# Second-layer nucleation before coalescence without a step-edge barrier

During homoepitaxy, atoms that land on top of a monolayer island either descend over its edge or meet there and start the next layer. We derive the expected number of second-layer nuclei per island up to nominal coalescence, for a one-atom critical nucleus and no extra barrier to descent. The adatom density on the island top gives a nucleation rate, the rate is integrated over the growth of the island, and the island density is then eliminated by means of the first-layer rate equations.

## 1. Conventions and premises

The adsorption sites form a triangular lattice with spacing $a$ and area per site $\Omega=\sqrt3\,a^2/2$. Lengths are measured in units of $\sqrt\Omega$, so an area is a number of sites and a density is a number per site.

- $F$ is the deposition rate per site, and $\theta=Ft$ is the coverage in monolayers at time $t$.
- $n$ is the ensemble mean of the number of adatoms per site on an island top.
- $N$ is the number of first-layer islands per site.
- $\Gamma$ is the total hop rate of an adatom, shared equally among the six neighbouring sites.

The mean square displacement after time $t$ is $\Gamma t a^2/\Omega$ in these units. Setting it equal to $4Dt$ defines the diffusion coefficient,

$$D=\frac{\Gamma a^2}{4\Omega}=\frac{\Gamma}{2\sqrt3}. \tag{1}$$

Both $F$ and $D$ are inverse times, and $F/D$ is a pure number.

**P1. Deposition.** Growth starts at $t=0$ on a flat surface. The flux is uniform, and flux and temperature $T$ are constant. Nothing desorbs. $D$ is the same on the substrate and on island tops.

**P2. Nucleation and capture.** The critical nucleus is one atom: dimers and larger clusters neither dissociate nor move. At adatom density $n$, dimers form at the rate $sDn^2$ per site, and each dimer uses two atoms. A first-layer island in a mean adatom density $n_1$ captures atoms at the rate $\sigma Dn_1$. The capture numbers $s$ and $\sigma$ are constants, independent of position, island size, $F$ and $T$.

**P3. First layer.** First-layer islands nucleate during an early stage $0<\theta<\theta_s$, described by spatially averaged rate equations for point islands. The coverage $\theta_s\ll1$ is a fixed number, independent of $F$ and $T$. Afterwards $N$ is constant.

**P4. Island geometry.** For the second-layer count, the islands are identical discs of radius $R\gg1$, one in each cell of area $1/N$, with $N$ at its final value. While its top is bare, meaning free of nuclei, a disc incorporates all atoms deposited in its cell. Adatoms in transit are left out of this balance. *Nominal coalescence* is the moment at which the disc area equals the cell area.

**P5. No edge barrier.** A hop down over the edge has the same rate as a hop on the terrace. An atom that descends sticks to the edge and does not return.

**P6. Island top.** The adatom density on a bare top is quasi-stationary and is not depleted by nucleation. Nucleation on a bare top is a Poisson process with the rate given by P2.

*Leading order* means the limit $F/D\to0$ at fixed $s$, $\sigma$ and $\theta_s$. Section 8 shows that the two approximations to the density in P6 become accurate in this limit.

## 2. Boundary condition at the edge

Take a straight edge along a close-packed row. The rows parallel to it are $\sqrt3\,a/2$ apart, which is $h=(\sqrt3/2)^{1/2}$ in reduced units. Two of the six neighbours of a site lie in each adjacent row. The hop rate from one row to a given adjacent row is therefore $w=\Gamma/3$, and $wh^2=D$ by (1).

Let $x$ point outward. Put the edge, $x=0$, midway between the last row of the upper terrace, at $x=-h/2$, and the row in which descending atoms land. A row holds $nh$ adatoms per unit length. By P5 the atoms of the last row descend at the rate $w$ and none come back, so the outward current per unit length is

$$J=wh\,n(-h/2)=\frac{D}{h}\,n(-h/2).$$

Fick's law gives $J=-Dn'(0)$. To first order in $h$,

$$n(-h/2)=n(0)-\frac h2\,n'(0)=n(0)+\frac{hJ}{2D}.$$

Combining the two expressions yields $n(0)=hJ/(2D)=-(h/2)\,n'(0)$. For $R\gg1$ we apply this straight-edge condition to the rim of the disc:

$$n(R)=-\ell\,n'(R),\qquad \ell=\frac h2. \tag{2}$$

The length is $\ell=$ 0.465 in reduced units. The hop rate has cancelled, so $\ell$ does not depend on temperature. The limit $\ell/R\to0$ is an absorbing rim, $n(R)=0$.

## 3. Adatom density on the island top

By P6, deposition balances diffusion at each radius $r<R$:

$$\frac Dr\,\frac{d}{dr}\left(r\,\frac{dn}{dr}\right)+F=0. \tag{3}$$

One integration gives $r\,n'=-Fr^2/(2D)+C$. There is no point source at the centre, so $C=0$ and

$$n'(r)=-\frac{Fr}{2D}.$$

Condition (2) then fixes the density at the rim, $n(R)=F\ell R/(2D)$. Integrating inward from the rim,

$$n(r)=\frac{F}{4D}\left(R^2-r^2+2\ell R\right). \tag{4}$$

The total current over the rim is $-2\pi RD\,n'(R)=\pi R^2F$. It equals the deposition on the top, as the mass balance of P4 requires.

## 4. Nucleation rate on one island

The rate $\omega$ at which dimers form on a bare top is the local rate of P2 integrated over the disc:

$$\omega(R)=\int_0^R sD\,n(r)^2\,2\pi r\,dr .$$

Insert (4) and substitute $u=R^2-r^2$, for which $2\pi r\,dr=-\pi\,du$:

$$\omega=\frac{\pi sF^2}{16D}\int_0^{R^2}(u+2\ell R)^2\,du
=\frac{\pi sF^2}{16D}\left(\frac{R^6}{3}+2\ell R^5+4\ell^2R^4\right).$$

Hence

$$\omega(R)=\frac{\pi sF^2}{48D}\left(R^6+6\ell R^5+12\ell^2R^4\right). \tag{5}$$

In the leading term, four powers of $R$ come from the square of the density and two from the area of the top.

## 5. Integration up to nominal coalescence

By time $t$ a cell has received $Ft/N$ atoms. By P4 this is the area of its disc:

$$\pi R^2=\frac{\theta}{N},\qquad R=R_c\sqrt\theta,\qquad R_c=\frac{1}{\sqrt{\pi N}}. \tag{6}$$

Nominal coalescence thus occurs at $\theta=1$, where $R=R_c$.

Define the integrated rate $M=\int_0^t\omega\,dt'$. With $dt'=d\theta'/F$ and $\lambda=\ell/R_c$, equations (5) and (6) give

$$M(\theta)=\frac{\pi sFR_c^6}{48D}\int_0^\theta\left(\theta'^3+6\lambda\,\theta'^{5/2}+12\lambda^2\theta'^2\right)d\theta' .$$

The integral equals $\theta^4/4+\tfrac{12}{7}\lambda\theta^{7/2}+4\lambda^2\theta^3$. Take out the factor $1/4$ and use $R_c^6=1/(\pi^3N^3)$:

$$M(\theta)=M_c\left(\theta^4+\frac{48}{7}\,\lambda\,\theta^{7/2}+16\,\lambda^2\theta^3\right), \tag{7}$$

$$\boxed{M_c=\frac{sF}{192\,\pi^2DN^3}} \tag{8}$$

For $\lambda\to0$ the count is $M=M_c\theta^4$, and $M_c$ is its value at nominal coalescence. Two consequences of the fourth power follow.

- The interval $\theta<\theta_s$, in which P4 uses the final $N$ although islands are still forming, contributes the fraction $\theta_s^4$ of $M_c$.
- Equal discs on a triangular array first touch when their centres are $2R$ apart. Then $N=1/(2\sqrt3R^2)$ and $\theta=\pi/(2\sqrt3)=$ 0.907. The count at that moment is 0.676 $M_c$. Continuing (6) to $\theta=1$ therefore bounds the count at first contact from above.

### Meaning of $M$

Let $P_0$ be the probability that a top is still bare. By P6, $dP_0/dt=-\omega P_0$ with $P_0(0)=1$, so $P_0=e^{-M}$. The fraction of islands that carry at least one nucleus is $1-e^{-M}$.

Let $m$ be the number of nuclei on an island. Its mean is at least the probability that $m\ge1$. For an upper bound, note that a nucleus adds a sink to the top and withholds atoms from the disc below, which then stays smaller than (6). By the maximum principle for (3), both changes lower the adatom density, so the rate of further nucleation does not exceed $\omega$. Together with $e^{-M}\le1-M+M^2/2$ this gives

$$M-\frac{M^2}{2}\;\le\;1-e^{-M}\;\le\;\langle m\rangle\;\le\;M. \tag{9}$$

Thus $M$ is the expected number of second-layer nuclei per island, with a relative error of at most $M/2$.

## 6. Density of first-layer islands

Equation (8) contains $N$, which itself depends on $F/D$. Write $\rho=D/F$ and let $n_1$ be the mean adatom density on the substrate. During the early stage, P2 and P3 give

$$\frac{dn_1}{d\theta}=1-2s\rho\,n_1^2-\sigma\rho\,n_1N,\qquad
\frac{dN}{d\theta}=s\rho\,n_1^2, \tag{10}$$

with $n_1=N=0$ at $\theta=0$. The three terms of the first equation are deposition, dimer formation and capture by islands.

Multiplying each of $n_1$, $N$ and $\theta$ by $\rho^{1/2}$ removes $\rho$ from (10). The initial transient therefore lasts for a coverage of order $\rho^{-1/2}$ and leaves an island density of order $\rho^{-1/2}$.

After the transient we seek the solution in which capture by islands balances deposition, and check the omitted terms afterwards. The balance is

$$n_1=\frac{1}{\sigma\rho N}.$$

The second of equations (10) becomes

$$N^2\,\frac{dN}{d\theta}=\frac{s}{\sigma^2\rho},\qquad\text{so}\qquad N^3=\frac{3s\,\theta}{\sigma^2\rho}+\text{const}.$$

The constant is set by the transient and is of order $\rho^{-3/2}$. At fixed $\theta$ it vanishes relative to the first term as $\rho\to\infty$, and we drop it.

On this solution $N\propto\theta^{1/3}$ and $n_1=\sigma N^2/(3s\theta)\propto\theta^{-1/3}$. The two omitted terms, to be compared with the deposition term 1, are

$$2s\rho\,n_1^2=\frac23\,\frac N\theta,\qquad
\left|\frac{dn_1}{d\theta}\right|=\frac{\sigma}{9s}\left(\frac N\theta\right)^2 .$$

Both vanish with $N/\theta$, the inverse of the mean number of atoms per island. At $\theta=\theta_s$ this ratio is proportional to $\rho^{-1/3}$, so the balance is consistent at leading order. By P3 the final island density is

$$N^3=\frac{3s\,\theta_s}{\sigma^2}\,\frac FD. \tag{11}$$

## 7. The count at leading order

Insert (11) into (8):

$$M_c=\frac{sF}{192\,\pi^2D}\cdot\frac{\sigma^2D}{3s\,\theta_sF},$$

$$\boxed{M_c=\frac{\sigma^2}{576\,\pi^2\,\theta_s}} \tag{12}$$

If one capture number serves for adatoms and islands alike, $\sigma=s$, this reads $M_c=s^2/(576\,\pi^2\theta_s)$.

**Independence of flux and temperature.** The flux enters (8) and (11) through $F/D$, and the temperature enters through $D$. The ratio has cancelled in (12). At fixed island size, raising $F/D$ raises the count in proportion. It also reduces the island radius at coalescence, with $R_c^6\propto D/F$, and the two effects compensate. The dimer capture number $s$ cancels in the same way, because the same reaction starts both layers.

**Size.** The condition $M_c<1$ is equivalent to

$$\sigma<24\pi\sqrt{\theta_s}.$$

The count is small when $\sigma^2\ll576\,\pi^2\theta_s$. By (9), most islands then reach nominal coalescence with a bare top.

**Critical radius.** Eliminating $\theta$ from $M=M_c\theta^4$ by (6) gives

$$M=\frac{\pi^2sFN}{192\,D}\,R^8=M_c\left(\frac{R}{R_c}\right)^8 .$$

Define $R_*$ as the radius at which this expression equals 1. Then

$$\frac{R_*}{R_c}=M_c^{-1/8}. \tag{13}$$

This ratio is also independent of $F$ and $T$. For $M_c<1$ the critical radius exceeds the radius at nominal coalescence.

**Unequal cells.** Relax P4 so that the cells have areas $z/N$, with a distribution of $z$ whose mean is 1. Each disc then has the area $z\theta/N$, which replaces $N$ by $N/z$ in (8). The mean count per island becomes $\langle z^3\rangle M_c$, and $\langle z^3\rangle\ge1$ by Jensen's inequality. It remains independent of $F$ and $T$ if the distribution of $z$ is.

## 8. Terms beyond leading order

**Finite rate of descent.** At $\theta=1$, equation (7) gives

$$M(1)=M_c\left(1+\frac{48}{7}\lambda+16\lambda^2\right),\qquad \lambda=\ell\sqrt{\pi N}. \tag{14}$$

By (11), $\lambda\propto(F/D)^{1/6}$.

**Depletion by nucleation.** Dimer formation removes $2\omega$ atoms per unit time, while $\pi R^2F$ arrive on the top. For $\ell=0$ the ratio is

$$\frac{2\omega}{\pi R^2F}=\frac{sFR^4}{24D}.$$

It is largest at $R=R_c$, where it equals $8NM_c$. Since $M_c$ is constant, this is proportional to $(F/D)^{1/3}$.

**Motion of the rim.** For $\ell=0$, restore the time derivative:

$$\frac{\partial n}{\partial t}=D\nabla^2n+F,\qquad n(R(t),t)=0,\qquad R^2=\frac{Ft}{\pi N}.$$

The trial form $n=A\,(R^2-r^2)$ with constant $A$ meets the boundary condition. It solves the equation if $AF/(\pi N)=-4DA+F$, that is,

$$A=\frac{F}{4D\,(1+\varepsilon)},\qquad \varepsilon=\frac{F}{4\pi DN}.$$

The quasi-stationary density is divided by $1+\varepsilon$, and the count by $(1+\varepsilon)^2$. By (11), $\varepsilon\propto(F/D)^{2/3}$.

All three terms vanish as $F/D\to0$, as do the terms omitted in Section 6. The edge term in (14) vanishes most slowly. Equations (8) and (12) therefore hold under P1–P6 when $\lambda$, $N/\theta_s$, $8NM_c$ and $\varepsilon$ are all much less than 1. At nominal coalescence the bounds (9) on the expected number of nuclei apply with $M=M(1)$ from (14), which reduces to $M_c$ at leading order.

## 9. Illustration: a model of Pt on Pt(111) with the edge barrier set to zero

The model is a triangular lattice standing for the (111) face of a platinum layer, with P1–P6 imposed. The hop rate is taken as

$$\Gamma=\nu\,e^{-E_d/k_BT}.$$

We assume that the attempt frequency is the Debye frequency, $\nu=k_B\Theta_D/(2\pi\hbar)$. The compiled Debye temperature of Pt, $\Theta_D=$ 240 K (listed by Wikipedia), gives $\nu=$ 5.00 × 10¹² s⁻¹.

The remaining parameters are assumed: a hop barrier $E_d=$ 0.3 eV, a site spacing $a=$ 0.28 nm, capture numbers $s=$ 3 and $\sigma=$ 7, and $\theta_s=$ 0.1. All results below are those of the model.

Equation (12) gives $M_c=$ 0.0862. The assumed $\sigma$ lies below the limit $24\pi\sqrt{\theta_s}=$ 23.8, and (13) gives $R_*/R_c=$ 1.36. By (9), the expected number of nuclei at leading order lies between 0.0826 and 0.0862.

The table follows three growth conditions through (1), (11), (6), (8) and (14). Multiplying a reduced length by $\sqrt\Omega=$ 0.261 nm converts it to a physical length.

| Quantity | A | B | C |
|---|---|---|---|
| $T$ (K) | 300 | 300 | 500 |
| $F$ (monolayers per second) | 0.01 | 0.001 | 0.01 |
| $D/F$ | 1.32 × 10⁹ | 1.32 × 10¹⁰ | 1.37 × 10¹¹ |
| $N$ (per site) | 2.41 × 10⁻⁴ | 1.12 × 10⁻⁴ | 5.12 × 10⁻⁵ |
| $R_c\sqrt\Omega$ (nm) | 9.48 | 13.9 | 20.5 |
| $M_c$ from (8) | 0.0862 | 0.0862 | 0.0862 |
| $\lambda$ | 0.0128 | 0.00872 | 0.00590 |
| $M(1)$ from (14) | 0.0940 | 0.0915 | 0.0897 |
| $1-e^{-M(1)}$ | 0.0897 | 0.0874 | 0.0858 |

The small parameters are largest in condition A, which has the smallest $D/F$. There $N/\theta_s=$ 0.0024, $8NM_c=$ 1.7 × 10⁻⁴ and $\varepsilon=$ 2.5 × 10⁻⁷. Each is smaller than the edge correction $M(1)/M_c-1=$ 0.090.

From A to C, $D/F$ rises by a factor of 104 and the island density falls by a factor of 4.70. The leading-order count is unchanged, and the count with the edge term falls by 4.5 %. In all three conditions, fewer than one island in ten carries a second-layer nucleus at nominal coalescence.

How much does the count at nominal coalescence depend on $D/F$ once the edge term is kept? The plot shows the bounds $M(1)$ and $1-e^{-M(1)}$ from (9) and (14) for $s=$ 3, $\sigma=$ 7 and $\theta_s=$ 0.1, with conditions A, B and C marked from left to right on the upper curve. Both bounds fall only slowly as $D/F$ rises, and $M(1)$ approaches the constant $M_c=$ 0.0862 from above, with an excess that vanishes as $(F/D)^{1/6}$.

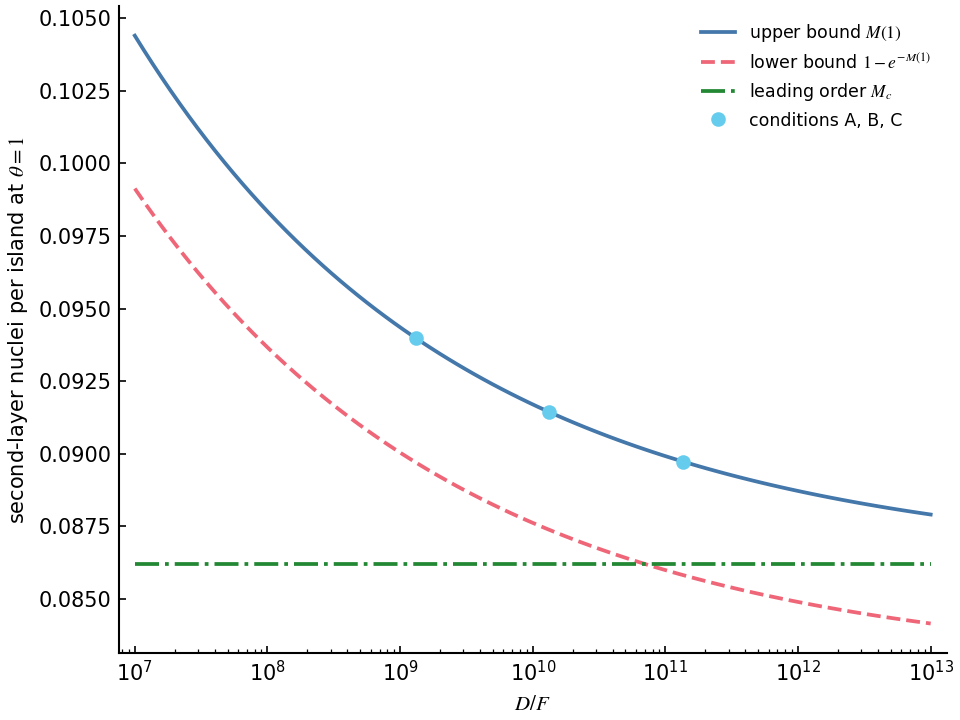

